Dear colleague,

A particle reflected by fixed hard disks or spheres, placed at random with low density, separates from neighbouring trajectories exponentially in time. The rate is the collision frequency multiplied by a logarithm of the mean free path in units of the scatterer radius. I derive this for you below, together with the constant that accompanies the logarithm.

## Premises and conventions

1. **Dynamics.** A classical point particle moves with constant speed $v$ among fixed hard disks ($d=2$) or spheres ($d=3$) of radius $a$ and is reflected specularly by them. The centres are placed independently and uniformly with number density $n$, overlaps being allowed. For a particle of finite size, $a$ is the sum of its radius and that of a scatterer.
2. **Dilution and molecular chaos.** I take $na^d\ll1$ and treat each collision as an encounter with a fresh scatterer, independent of the earlier ones. The trajectory thereby becomes a random sequence of flights and collisions without correlated recollisions.
3. **Ergodicity.** The motion in the connected pore space of a large periodic box is taken to be ergodic with respect to the Liouville measure at fixed speed. Its time averages are identified with stationary averages, written $\langle\cdots\rangle$, over the random sequence of premise 2.

A Lyapunov exponent is the long-time limit of $t^{-1}\ln(|\delta\Gamma(t)|/|\delta\Gamma(0)|)$ for an infinitesimal phase-space displacement $\delta\Gamma$. The Kolmogorov–Sinai (KS) entropy $h_{\rm KS}$ is the information per unit time needed to follow the trajectory, in the limit of fine resolution; all logarithms are natural. The system is closed and its invariant measure is smooth, so Pesin's identity for billiards applies:

$$h_{\rm KS}=\sum_{\lambda_i>0}\lambda_i . \tag{1}$$

Euler's constant is $C=-\int_0^\infty e^{-y}\ln y\,dy$, with the value 0.5772. The unit matrix is $I$, and for symmetric matrices $A\le B$ means that $B-A$ has no negative eigenvalue.

## Statistics of flights and collisions

A flight of length $s$ sweeps out a volume $\sigma s$, with $\sigma=2a$ for disks and $\sigma=\pi a^2$ for spheres. For independently placed centres, the probability that this volume contains none of them is $e^{-n\sigma s}$. The flight lengths therefore have the density $e^{-s/\ell}/\ell$, where the mean free path and the collision frequency are

$$\ell=\frac1{n\sigma},\qquad \nu=\frac v\ell=n\sigma v . \tag{2}$$

Let $\phi\in[0,\pi/2]$ be the angle of incidence, measured from the surface normal, so that the impact parameter is $a\sin\phi$. The point of impact is uniform over the cross-section, which gives the normalised weights

$$\cos\phi\,d\phi\quad(d=2),\qquad 2\sin\phi\cos\phi\,d\phi\quad(d=3). \tag{3}$$

For $d=3$ the azimuth $\psi$ of the plane of incidence about the incoming direction is uniform as well. By premise 2, all flight lengths and angles are mutually independent.

## How a neighbouring trajectory deviates

A displacement along the trajectory keeps its size, and a change of speed produces a separation that grows linearly in time. These two directions have zero exponents. I therefore describe the neighbour by its transverse displacement $\mathbf x$ and by the deviation $\mathbf u$ of its unit direction of motion. Both are perpendicular to the direction $\mathbf e$ of the reference trajectory, and I work to first order in them. A flight of length $s$ leaves $\mathbf u$ unchanged and adds $s\mathbf u$ to $\mathbf x$.

At a collision let $\mathbf N$ be the outward unit normal, with $\mathbf e\cdot\mathbf N=-\cos\phi$. The outgoing direction is $\mathbf e'=M\mathbf e$, where $M=I-2\mathbf N\mathbf N^{\mathsf T}$ is the reflection. The neighbour strikes the surface at a point displaced by $\mathbf y=\mathbf x+\mathbf e\,\delta s$. This vector is tangent to the surface, which fixes $\delta s=\mathbf N\cdot\mathbf x/\cos\phi$.

A tangent vector is unchanged by the reflection, so $\mathbf y=M\mathbf y=M\mathbf x+\mathbf e'\delta s$. Its part perpendicular to $\mathbf e'$ is the new transverse displacement. The normal at the neighbour's point of impact differs from $\mathbf N$ by $\mathbf y/a$, and varying $\mathbf e'=\mathbf e-2(\mathbf e\cdot\mathbf N)\mathbf N$ gives the new deviation of direction:

$$\mathbf x'=M\mathbf x,\qquad \mathbf u'=M\mathbf u+\frac2a\left[\mathbf y\cos\phi-(\mathbf e\cdot\mathbf y)\mathbf N\right]. \tag{4}$$

To evaluate the bracket, choose the transverse unit vector $\mathbf t$ in the plane of incidence such that $\mathbf N=-\mathbf e\cos\phi+\mathbf t\sin\phi$. Let $\mathbf w$ be the unit normal to that plane, and write $\mathbf x=x_1\mathbf t+x_2\mathbf w$. Then $\delta s=\mathbf e\cdot\mathbf y=x_1\tan\phi$, and the bracket becomes

$$\frac{x_1}{\cos\phi}\,(\mathbf t\cos2\phi+\mathbf e\sin2\phi)+x_2\cos\phi\;\mathbf w=\frac{x_1}{\cos\phi}\,M\mathbf t+x_2\cos\phi\;M\mathbf w .$$

If the transverse axes are reflected along with the trajectory at each collision, $M$ drops out of the components. The collision is then described by a symmetric positive matrix $K$ with eigenvectors $\mathbf t$, $\mathbf w$ and eigenvalues

$$k_1=\frac{2}{a\cos\phi},\qquad k_2=\frac{2\cos\phi}{a}. \tag{5}$$

For disks the direction $\mathbf w$ is absent and $K$ is the number $k_1$. The linearised dynamics consists of two alternating maps:

$$\text{flight: }(\mathbf x,\mathbf u)\to(\mathbf x+s\mathbf u,\ \mathbf u),\qquad \text{collision: }(\mathbf x,\mathbf u)\to(\mathbf x,\ \mathbf u+K\mathbf x). \tag{6}$$

## The radius of curvature

Consider a diverging bundle of neighbours with $\mathbf x=\rho\,\mathbf u$, where $\rho$ is a symmetric positive matrix of order $d-1$. Its eigenvalues are the principal radii of curvature of the front perpendicular to the bundle. With $\rho_-$ and $\rho_+$ denoting its values just before and just after a collision, (6) gives

$$\text{flight: }\rho\to\rho+sI,\qquad \text{collision: }\rho_+^{-1}=\rho_-^{-1}+K . \tag{7}$$

Both operations keep $\rho$ symmetric and positive.

This bundle carries the exponents that (1) requires. The maps (6) are symplectic because $K$ is symmetric, so the $2(d-1)$ transverse exponents come in pairs $\pm\lambda_i$. The product $\mathbf x\cdot\mathbf u$ is positive in the bundle, and it increases by $s|\mathbf u|^2$ in a flight and by $\mathbf x\cdot K\mathbf x$ in a collision. No member of the bundle can therefore shrink to zero. By Oseledets' theorem, a volume element of this $(d-1)$-dimensional bundle grows at the sum of the positive exponents, and a generic member grows at the largest one. The growth can be read from $\mathbf x$ alone, since $|\mathbf u|\le|\mathbf x|/s$ at the end of a flight of length $s$.

Let the columns of a matrix $X$ be the displacements of $d-1$ independent members. In flight $dX/dt=v\rho^{-1}X$, so Jacobi's formula gives $d\ln|\det X|/dt=v\operatorname{tr}\rho^{-1}$. A collision leaves $X$ unchanged. Averaging over time and using premise 3, I obtain

$$h_{\rm KS}=v\,\langle\operatorname{tr}\rho^{-1}\rangle . \tag{8}$$

## The kinetic equation

The average in (8) needs the probability density $f(\rho,t)$ of the radius of curvature. Between collisions $\rho$ drifts with velocity $vI$. Collisions occur at the rate $\nu$, independently of $\rho$; each removes the current value and replaces it according to (7). The balance of probability is

$$\frac{\partial f}{\partial t}+v\,\mathcal Lf=\nu\,(g-f),\qquad \mathcal Lf(\rho)=\frac{d}{ds}f(\rho+sI)\Big|_{s=0}, \tag{9}$$

where $g$ is the normalised density just after a collision:

$$g(\rho)=\int d\rho_-\,f(\rho_-)\,\Big\langle\delta\big(\rho-(\rho_-^{-1}+K)^{-1}\big)\Big\rangle_{\phi,\psi}. \tag{10}$$

For disks $\mathcal L$ is simply $\partial/\partial\rho$. Both densities vanish unless $\rho$ is positive. In the stationary state (9) reads $\ell\mathcal Lf+f=g$, and it is solved by

$$f(\rho)=\int_0^\infty\frac{ds}{\ell}\,e^{-s/\ell}\,g(\rho-sI). \tag{11}$$

You can verify this by noting that $\mathcal L$ acts on $g(\rho-sI)$ as $-\partial/\partial s$ and integrating by parts. Equation (11) says that the present $\rho$ is a post-collision value plus an exponentially distributed distance flown since that collision.

Let $r_i$ be the eigenvalues of $\rho_+$. After a distance $s$ the trace in (8) is $\sum_i(r_i+s)^{-1}$. Inserting (11) and putting $s=\ell y$ gives

$$h_{\rm KS}=\nu\sum_{i=1}^{d-1}\big\langle G(r_i/\ell)\big\rangle_g,\qquad G(z)=\int_0^\infty\frac{e^{-y}}{y+z}\,dy . \tag{12}$$

An integration by parts turns $G$ into $-\ln z+\int_0^\infty e^{-y}\ln(y+z)\,dy$. Splitting $\ln(y+z)$ into $\ln y+\ln(1+z/y)$ then yields

$$G(z)=-\ln z-C+R(z),\qquad R(z)=\int_0^\infty e^{-y}\ln\Big(1+\frac zy\Big)\,dy . \tag{13}$$

The remainder $R$ is positive, increasing and concave in $z$, because its integrand is. To bound it, use $e^{-y}\le1$ for $y<1$ and $\ln(1+z/y)\le z$ for $y>1$:

$$0<R(z)\le(1+z)\ln(1+z)-z\ln z+z . \tag{14}$$

Hence $R(z)$ tends to zero with $z$, at least as fast as a multiple of $z\ln(1/z)$.

## The low-density limit

The density $g$ still depends on $f$ through (10), but the radii $r_i$ can be confined without solving for it. If $s'$ is the length of the flight that precedes a collision, (7) gives $\rho_-\ge s'I$, and therefore $K\le\rho_+^{-1}\le K+I/s'$. By Weyl's monotonicity theorem the eigenvalues, taken in the same order, obey

$$k_i\le\frac1{r_i}\le k_i+\frac1{s'} . \tag{15}$$

Now write (13) in the form

$$G(r_i/\ell)=\ln(k_i\ell)-C+\ln\frac1{k_ir_i}+R(r_i/\ell).$$

By (15), the third term lies between zero and $\ln[1+1/(k_is')]$. Since $s'$ is exponentially distributed and independent of $k_i$, the average of this upper limit over $s'$ is $R(1/(k_i\ell))$. The fourth term lies between zero and the same quantity, because $r_i\le1/k_i$ and $R$ is increasing. Jensen's inequality for the concave function $R$ then bounds the average over the angle of incidence. The result is

$$h_{\rm KS}=\nu\Big[\sum_{i=1}^{d-1}\langle\ln(k_i\ell)\rangle-(d-1)\,C+\Delta\Big],\qquad 0\le\Delta\le2\sum_{i=1}^{d-1}R\Big(\frac{\langle1/k_i\rangle}{\ell}\Big). \tag{16}$$

The means $\langle1/k_i\rangle$, computed next, are fixed multiples of $a$. By (14), $\Delta$ therefore vanishes as $a/\ell\to0$, whereas the other terms in the bracket do not. This bound, like those below, refers to the random collision sequence of premise 2.

## Disks

For $d=2$ there is one positive exponent $\lambda_+$, and (1) makes it equal to $h_{\rm KS}$. With $b=\sin\phi$, the first weight in (3) becomes $db$, so that

$$\langle\ln\cos\phi\rangle=\frac12\int_0^1\ln(1-b^2)\,db=\ln2-1 .$$

It follows that $\langle\ln(k_1\ell)\rangle=\ln(2\ell/a)-\ln2+1=\ln(\ell/a)+1$. Equation (2) gives $\nu=2nav$ and $a/\ell=2na^2$, and (16) becomes, at low density,

$$\boxed{\lambda_+=h_{\rm KS}=2nav\left[-\ln(2na^2)+1-C\right].} \tag{17}$$

Since $\langle\cos\phi\rangle=\pi/4$, we have $\langle1/k_1\rangle=\pi a/8$. The term $\Delta$ omitted from the bracket thus lies between zero and $2R(\pi na^2/4)$.

## Spheres: the entropy

For $d=3$ the angle of incidence cancels from the product of the eigenvalues (5): $k_1k_2=4/a^2$. The sum in (16) is therefore $2\ln(2\ell/a)$. With $\nu=\pi na^2v$ and $a/\ell=\pi na^3$, the low-density result is

$$\boxed{h_{\rm KS}=2\pi na^2v\left[-\ln\frac{\pi na^3}{2}-C\right].} \tag{18}$$

With $\mu=\cos\phi$, the second weight in (3) is $2\mu\,d\mu$ on $[0,1]$. Hence $\langle\mu\rangle=2/3$ and $\langle1/\mu\rangle=2$, which give $\langle1/k_1\rangle=a/3$ and $\langle1/k_2\rangle=a$. The term omitted from (18) is $\nu\Delta$, with

$$0\le\Delta\le2R\Big(\frac{a}{3\ell}\Big)+2R\Big(\frac a\ell\Big). \tag{19}$$

## Spheres: the two exponents separately

To divide (18) between $\lambda_1$ and $\lambda_2$, I follow one generic member of the bundle. Let $\mathbf x_j$ be its displacement at collision $j$, and let $s_j$ be the length of the next flight. Equations (6) and (7) give

$$\mathbf x_{j+1}=\mathbf x_j+s_j\rho_{+,j}^{-1}\mathbf x_j=s_j\,(K_j+B_j)\,\mathbf x_j,\qquad B_j=\rho_{-,j}^{-1}+\frac{I}{s_j}.$$

The matrix $B_j$ is positive, and its norm is at most $1/s_{j-1}+1/s_j$. The largest exponent is the collision frequency times the mean logarithmic stretch per collision. With the unit vector $\boldsymbol\xi_j=\mathbf x_j/|\mathbf x_j|$ it reads

$$\lambda_1=\nu\,\big\langle\ln s_j+\ln|(K_j+B_j)\boldsymbol\xi_j|\big\rangle . \tag{20}$$

The two quantities $|(K_j+B_j)\boldsymbol\xi_j|$ and $|K_j\boldsymbol\xi_j|$ are each at least $k_2$, and they differ by at most the norm of $B_j$. Their logarithms therefore differ by at most

$$\ln\Big(1+\frac1{k_2s_{j-1}}\Big)+\ln\Big(1+\frac1{k_2s_j}\Big).$$

Averaging as in the derivation of (16), I find that dropping $B_j$ changes $\lambda_1/\nu$ by an amount $\Delta_1$ with $|\Delta_1|\le2R(a/\ell)$.

The direction $\boldsymbol\xi_j$ is fixed by the earlier history, whereas the plane of incidence has a fresh, uniform azimuth. Measuring $\psi$ from $\boldsymbol\xi_j$, we have

$$|K_j\boldsymbol\xi_j|=|k_1\cos\psi+ik_2\sin\psi|=\frac{k_1+k_2}{2}\,\big|1+q\,e^{-2i\psi}\big|,\qquad q=\frac{k_1-k_2}{k_1+k_2}.$$

Because $0\le q<1$, the logarithm of the last factor is the real part of a convergent power series in $qe^{-2i\psi}$ without a constant term. Its average over $\psi$ vanishes. What remains is the logarithm of $(k_1+k_2)/2=(2/a)(1+\mu^2)/(2\mu)$. The substitution $w=\mu^2$ gives its angular part:

$$\int_0^1 2\mu\ln\frac{1+\mu^2}{2\mu}\,d\mu=\int_0^1\Big[\ln(1+w)-\ln2-\frac12\ln w\Big]dw=\ln2-\frac12 .$$

The flight lengths contribute $\langle\ln(s_j/\ell)\rangle=-C$. Collecting these terms in (20), and then using $\lambda_2=h_{\rm KS}-\lambda_1$, I obtain the low-density exponents

$$\boxed{\lambda_{1,2}=\pi na^2v\left[-\ln\frac{\pi na^3}{2}-C\pm\Big(\ln2-\frac12\Big)\right].} \tag{21}$$

The terms omitted from the bracket are $\Delta_1$ for the upper sign and $\Delta-\Delta_1$ for the lower sign, and both vanish as $na^3\to0$. The full spectrum at fixed speed is $\lambda_1,\lambda_2,0,-\lambda_2,-\lambda_1$.

Dividing the entropy between the two exponents as in (21) gives values of $\lambda_1/\nu$ and $\lambda_2/\nu$ that depend only on $a/\ell=\pi na^3$; on the logarithmic axis of the figure they are parallel lines, separated by $2\ln2-1$, or 0.386. You can see the bounds on $\lambda_1/\nu$ that follow from $|\Delta_1|\le2R(a/\ell)$, valid for the random collision sequence, close in on the upper line as the density falls. The vertical line marks the model aerogel treated below, for which $a/\ell$ is 0.0156.

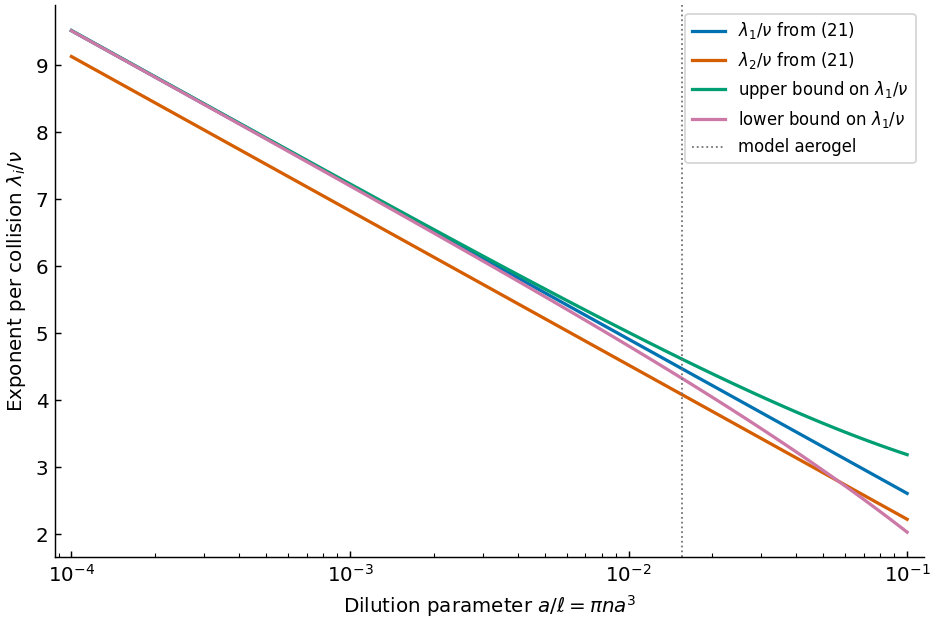

## The entropy in terms of the diffusion coefficient

The same collision statistics let you express (18) through a transport coefficient. For spheres, $\mathbf e\cdot\mathbf e'=1-2\mu^2$ averages to zero with the weight $2\mu\,d\mu$, and the transverse part of $\mathbf e'$ averages to zero over $\psi$. One collision thus erases the mean direction of motion. The velocity autocorrelation function is $v^2$ times the probability $e^{-\nu t}$ that no collision has occurred, and the Green–Kubo formula gives

$$D=\frac13\int_0^\infty v^2e^{-\nu t}\,dt=\frac{v\ell}{3}.$$

Eliminating $\ell$ from (18) yields

$$h_{\rm KS}=\frac{2v^2}{3D}\left[\ln\frac{6D}{va}-C\right]. \tag{22}$$

## Hydrogen in a model aerogel

Take H₂ as a process gas in a porous dielectric layer of silica aerogel, modelled as an unbounded array of independently placed rigid spheres. I assume a sphere radius of 2 nm, a number density of 5 × 10¹⁷ cm⁻³ and a hard-sphere radius of 0.15 nm for the molecule. In the model the molecules move classically, reflect specularly, exchange no energy with the spheres or with their own rotation, and do not meet one another. The numbers that follow belong to this model.

The collision radius $a$ is 2.15 nm, and the dilution parameter $a/\ell=\pi na^3$ is 0.0156. Let the gas have a Maxwell distribution at a temperature $T$ of 300 K, with a molecular mass $m$ of 2.016 amu. Each molecule keeps its speed, and $\nu$, $D$, the exponents and the entropy are all proportional to that speed. Their averages over the molecules are therefore their values at the mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$, which is 1780 m/s.

| Quantity | Value in the model |
|---|---|
| Mean free path $\ell$ | 138 nm |
| Collision frequency $\nu$ | 12.9 ns⁻¹ |
| Diffusion coefficient $D$ | 0.815 cm²/s |
| Larger exponent $\lambda_1$, from (21) | 57.6 ns⁻¹ |
| Smaller exponent $\lambda_2$, from (21) | 52.6 ns⁻¹ |
| Entropy $h_{\rm KS}$ per molecule, from (18) | 110 ns⁻¹ |

Within the random collision sequence, (19) limits the omitted part of $h_{\rm KS}$ to 2.38 percent of the tabulated value, and the bound on $\Delta_1$ limits that of $\lambda_1$ to 3.23 percent.

For a molecule at the mean speed, the direction of motion relaxes in the time $1/\nu$, which is 77.6 ps. The Lyapunov time $1/\lambda_1$ is shorter, 17.4 ps. Each collision with its following flight multiplies an infinitesimal separation by a geometric-mean factor $e^{\lambda_1/\nu}$ of 87, and to follow the molecule's trajectory you would need $h_{\rm KS}/(\nu\ln2)$, or 12.3 bits, of new information per collision.